# Driven front of a phase-field interface: reaction-limited silicide growth

## Problem

A planar layer of a model nickel silicide grows into unreacted material. The order parameter $f$ is 1 in the silicide and 0 in the unreacted material, and it obeys

$$f_t = M\left[K f_{xx} - 2W f(1-f)(1-2f) + 6G f(1-f)\right].$$

Here $M$, $K$ and $W$ are positive constants, and $G>0$ is the free energy released per volume of silicide formed. Lengths are counted in equivalent silicide thickness, so the volume change of the reaction does not enter. The stage is reaction-limited: transport through the layer uses up none of the driving force, and $G$ is the same at every thickness.

Data:

- The layer is 20 nm thick at the start and 32 nm thick after 60 s. Both readings are data of the exercise.
- The interface energy is assumed to be $\sigma$ = 0.5 J/m², and the chemical driving force is assumed to be $G_\mathrm{c}$ = 3 × 10⁹ J/m³.
- The simulation uses an interface length $d$ = 1 nm and a grid spacing $h$ = 0.5 nm.
- A reduced driving force $G_\mathrm{r}$ = 10⁸ J/m³ is available as a numerical substitute for $G_\mathrm{c}$.

Find

1. the travelling front, its speed, and the constants $K$ and $W$;
2. whether the unreacted material stays stable under $G_\mathrm{c}$ and under $G_\mathrm{r}$;
3. the mobility $M$ that reproduces the readings with $G_\mathrm{r}$, and the thickness after 90 s;
4. the curvature error of the grid, and the bound on an explicit time step.

## Solution, as comments on the usual steps

### "The equation follows from a free energy"

The energy per area is

$$F=\int\left[\tfrac{K}{2}f_x^2+W g(f)-G\,p(f)\right]dx,\qquad g=f^2(1-f)^2,\quad p=f^2(3-2f).$$

The derivatives are $g'=2f(1-f)(1-2f)$ and $p'=6f(1-f)$. The given equation is therefore $f_t=-M\,\delta F/\delta f$. Since $p(0)=0$ and $p(1)=1$, the silicide lies lower than the unreacted material by $G$ per volume.

The units follow from $F$. $W$ and $G$ are in J/m³, $K$ is in J/m, and $M$ is in m³/(J s), so that $f_t$ is in 1/s.

### "Try a hyperbolic tangent"

The trial becomes short once the tangent is written as a logistic function. With $z=x-vt$,

$$f=\tfrac12\left[1-\tanh\frac{z}{2d}\right]=\frac{1}{1+e^{z/d}}.$$

Its derivatives are polynomials in $f$:

$$f'=-\frac{f(1-f)}{d},\qquad f''=\frac{f(1-f)(1-2f)}{d^2}.$$

Because $f_t=-vf'=v f(1-f)/d$, every term of the equation carries the factor $f(1-f)$. Dividing by it leaves

$$\frac{v}{d}=M\left[\left(\frac{K}{d^2}-2W\right)(1-2f)+6G\right].$$

This must hold for all $f$ between 0 and 1. The coefficient of $1-2f$ has to vanish, and the constant terms have to agree:

$$d=\sqrt{\frac{K}{2W}},\qquad v=6MGd.$$

The substitution uses no smallness of $G$. The distance between the points $f=9/10$ and $f=1/10$ is $2d\ln 9$, which is 4.39 nm here, whatever the value of $G$.

### "The width does not depend on the driving force"

This is a property of the interpolation $p$. Suppose that $p$ is left open and that the front keeps its undriven profile while $G\neq0$. The gradient and double-well terms then cancel, and what remains is

$$\frac{v}{d}f(1-f)=MG\,p'(f).$$

So $p'$ must be proportional to $f(1-f)$, and $p(1)-p(0)=1$ fixes the factor at 6. The cubic $p$ is thus the one interpolation that leaves the profile unchanged.

Take the quintic $p_5=f^3(10-15f+6f^2)$ as a contrast, with $p_5'=30f^2(1-f)^2$. A logistic trial of any width $\delta$ gives

$$\frac{v}{M\delta}=\left(\frac{K}{\delta^2}-2W\right)(1-2f)+30Gf(1-f).$$

The right side contains $-30Gf^2$ and the left side is constant. No logistic front solves the quintic model when $G\neq0$.

### "The speed can be read from an energy balance"

Multiply the travelling-wave equation $-vf'=M[Kf''-Wg'+Gp']$ by $f'$ and integrate over $z$. The gradient term gives $\tfrac12Kf'^2$ at the ends, which is zero. The double-well term gives $W[g(0)-g(1)]=0$. The driving term gives $G[p(0)-p(1)]=-G$. Hence

$$v\int_{-\infty}^{\infty}f'^2\,dz=MG.$$

This relation does not use the shape of the front, and it shows that $v$ has the sign of $G$. For the logistic profile,

$$\int f'^2\,dz=\frac1d\int_0^1 f(1-f)\,df=\frac{1}{6d},$$

which returns $v=6MGd$.

### "Choose K and W to suit the interface"

Define $\sigma$ as the gradient plus double-well energy of the profile. Since $K/d^2=2W$, the two contributions are equal at every point, so

$$\sigma=K\int f'^2\,dz=\frac{K}{6d}.$$

Solving for the constants gives

$$K=6\sigma d,\qquad W=\frac{K}{2d^2}=\frac{3\sigma}{d}.$$

With the data, $K$ = 3.00 × 10⁻⁹ J/m and $W$ = 1.50 × 10⁹ J/m³. The readings give

$$v=\frac{L_2-L_1}{t_2-t_1},$$

which is 0.200 nm/s. This completes part 1.

### "The front then moves at v"

That the front solves the equation does not show that the state ahead of it is stable. Add a small uniform disturbance to $f=0$. To first order it changes at the rate

$$\lambda_0=M(6G-2W).$$

It decays if

$$G<\frac W3=\frac{\sigma}{d}.$$

A disturbance about $f=1$ changes at the rate $-M(2W+6G)$, which is negative for every $G>0$. A disturbance of wave number $k$ has the further term $-MKk^2$, so the uniform one is the critical case.

If $M$ is fitted to the measured speed, $M=v/(6Gd)$, and the rate becomes

$$\lambda_0=\frac vd\left(1-\frac{\sigma}{Gd}\right).$$

The limit $\sigma/d$ is 5.00 × 10⁸ J/m³. The chemical value $G_\mathrm{c}$ lies above it. The fitted mobility would be 1.11 × 10⁻¹¹ m³/(J s), and $\lambda_0$ = 0.167 1/s. Over 60 s, linear growth multiplies a disturbance of the unreacted material by 2.20 × 10⁴. A small positive disturbance far ahead of the front would grow without the front reaching it, although the tanh profile still satisfies the equation.

One remedy is a thinner interface. It requires $d<\sigma/G_\mathrm{c}$, which is 0.167 nm. Another remedy is the reduced driving force. With $G_\mathrm{r}$ the rate is $\lambda_0$ = −0.800 1/s, so disturbances decay. This answers part 2.

The plot below shows $\lambda_0$ against the driving force, with $M$ fitted at each $G$ to the measured speed and with $\sigma$ = 0.5 J/m² and $d$ = 1 nm held fixed. The rate changes sign at $G=\sigma/d$: $G_\mathrm{r}$ lies on the side where disturbances of the unreacted material decay, and $G_\mathrm{c}$ on the side where they grow.

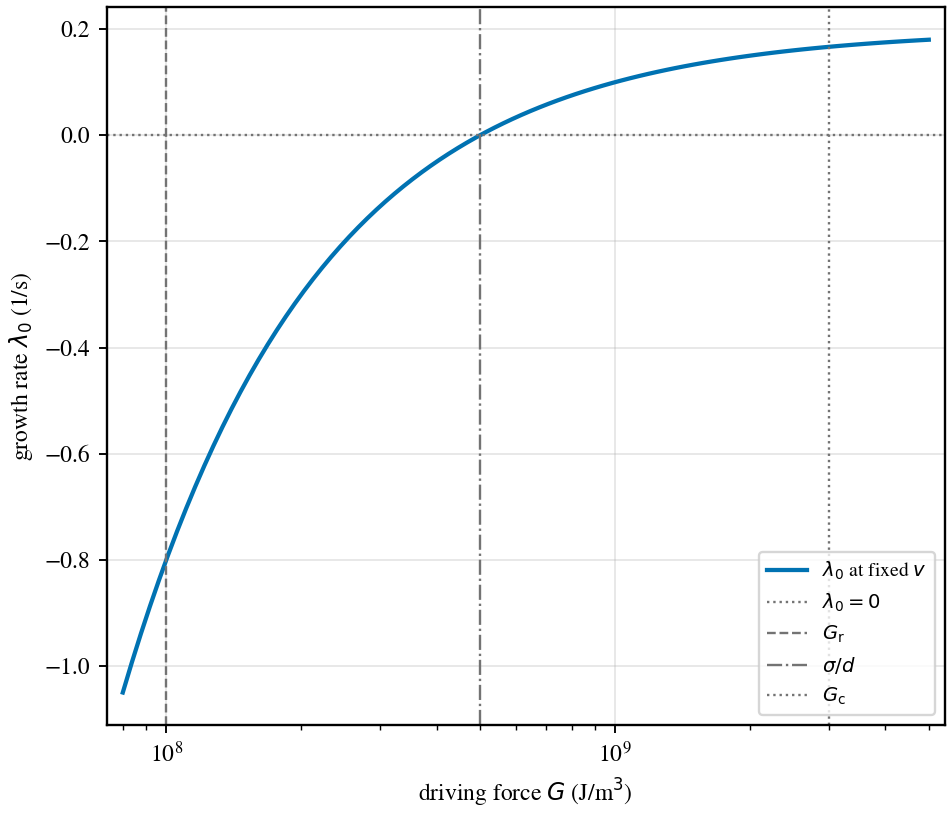

### "The driving force is a material datum"

For a planar front, the profile depends on $K/W$, and the speed depends on the product $MG$ and on $d$. A smaller $G$ with a larger $M$ at equal $MG$ therefore gives the same front. The readings require

$$M=\frac{v}{6G_\mathrm{r}d},$$

which is 3.33 × 10⁻¹⁰ m³/(J s). As a unit check, (m/s) divided by (J/m³)·m is m³/(J s).

The thickness after a time $t$ is $L=L_1+vt$. At 90 s it is 38 nm, provided that the stage is still reaction-limited. This answers part 3.

The exchange of $G$ against $M$ rests on the planar geometry. For a spherical front of radius $r$, the Laplacian adds $(2/r)f_r$ to $f_{rr}$. This term enters $f_t$ with the coefficient $MK=v\sigma/G$, where $v$ is the planar speed. That coefficient changes when $G$ is changed at fixed $MG$.

### "The simulated interface settles into this profile"

This step needs the stability of the front itself. Write $\rho(f)$ for the part of the right-hand side without derivatives, including the factor $M$. In the moving frame, a small disturbance $\varphi$ obeys

$$\varphi_t=MK\varphi''+v\varphi'+\rho'(f)\varphi.$$

The substitution $\varphi=e^{-vz/(2MK)}\psi$ removes the first derivative:

$$\psi_t=MK\psi''+\left[\rho'(f)-\frac{v^2}{4MK}\right]\psi.$$

The operator on the right is self-adjoint. Differentiating the travelling-wave equation shows that $\varphi=f'$, a shift of the front, has rate zero. The matching $\psi_0=e^{vz/(2MK)}f'$ has no zeros. The exponent is

$$\frac{v}{2MK}=\frac{3G}{2Wd},$$

and $f'$ falls as $e^{-z/d}$ ahead of the front. So $\psi_0$ is square-integrable if $G<2W/3$, a condition that $G<W/3$ implies.

By Sturm's oscillation theorem, an eigenfunction without zeros belongs to the highest eigenvalue, which is therefore zero. The bracket tends to the following values at the two ends:

$$-\frac{M}{2W}(2W-3G)^2\ \ (f\to0),\qquad -\frac{M}{2W}(2W+3G)^2\ \ (f\to1).$$

Both are negative, so the continuous spectrum is separated from zero. To first order, a disturbance with square-integrable $\psi$ leaves a shift of the front, and the remainder decays exponentially.

### "Apply the solution to the layer"

The solution belongs to an infinite line, whereas the layer has a back face at $x=0$. With the front at $x=L$, the profile there misses the value 1 by

$$1-f(0)=\frac{1}{1+e^{L/d}}.$$

At the initial thickness this is 2.06 × 10⁻⁹, and it falls as the layer grows. The slope at the back face is $-f(1-f)/d$, so a zero-flux condition is violated by the same small factor divided by $d$.

### "Resolve the interface with a few cells"

For this profile the grid error of the curvature has a closed form. Let $T=\tanh[h/(2d)]$. The addition theorem of the hyperbolic tangent gives

$$f(z+h)+f(z-h)-2f(z)=\frac{4T^2f(1-f)(1-2f)}{1-(1-2f)^2T^2}.$$

Dividing by $h^2$ and by the true $f''$ gives the ratio of grid curvature to true curvature:

$$Q(f)=\frac{4d^2}{h^2}\,\frac{T^2}{1-(1-2f)^2T^2}.$$

Towards the centre, $f\to\tfrac12$, it tends to $(4d^2/h^2)\tanh^2[h/(2d)]$. In the tails it tends to $(4d^2/h^2)\sinh^2[h/(2d)]$. Since $\tanh y<y<\sinh y$ for $y>0$, the grid underestimates the curvature near the centre and overestimates it in the tails. With the data the two limits are 0.9598 and 1.021.

### "Take a sufficiently small time step"

An explicit Euler step multiplies a disturbance that decays at the rate $\lambda$ by $1-\lambda\Delta t$. The disturbance does not grow if $\Delta t\le2/\lambda$. On the grid, the disturbance that alternates in sign from point to point has the second difference $-4/h^2$ times itself. About $f=1$ it decays at the rate

$$\lambda=M\left(\frac{4K}{h^2}+2W+6G\right)=v\left[\frac{\sigma}{G}\left(\frac{4}{h^2}+\frac{1}{d^2}\right)+\frac1d\right].$$

The second form uses $M=v/(6Gd)$, $K=6\sigma d$ and $W=3\sigma/d$. At fixed $v$, a smaller $G$ raises $\lambda$ and shortens the permitted step. The driving force is thus bounded above by the stability of the unreacted material, and lowering it costs time steps.

With $G_\mathrm{r}$, $\lambda$ = 17.2 1/s, and the necessary bound is $\Delta t\le$ 0.116 s. This completes part 4.

## Results

| Quantity | Value |
|---|---|
| Front speed $v$ | 0.200 nm/s |
| Gradient constant $K$ | 3.00 × 10⁻⁹ J/m |
| Double-well constant $W$ | 1.50 × 10⁹ J/m³ |
| Upper limit of $G$ for stable unreacted material | 5.00 × 10⁸ J/m³ |
| Mobility $M$ with $G_\mathrm{r}$ | 3.33 × 10⁻¹⁰ m³/(J s) |
| Thickness after 90 s | 38 nm |
| Largest explicit time step by the bound above | 0.116 s |

The values belong to the model with its assumed $\sigma$ and $G_\mathrm{c}$. The speed and the thickness follow from the two readings and the reaction-limited premise, without $\sigma$ or $G_\mathrm{c}$.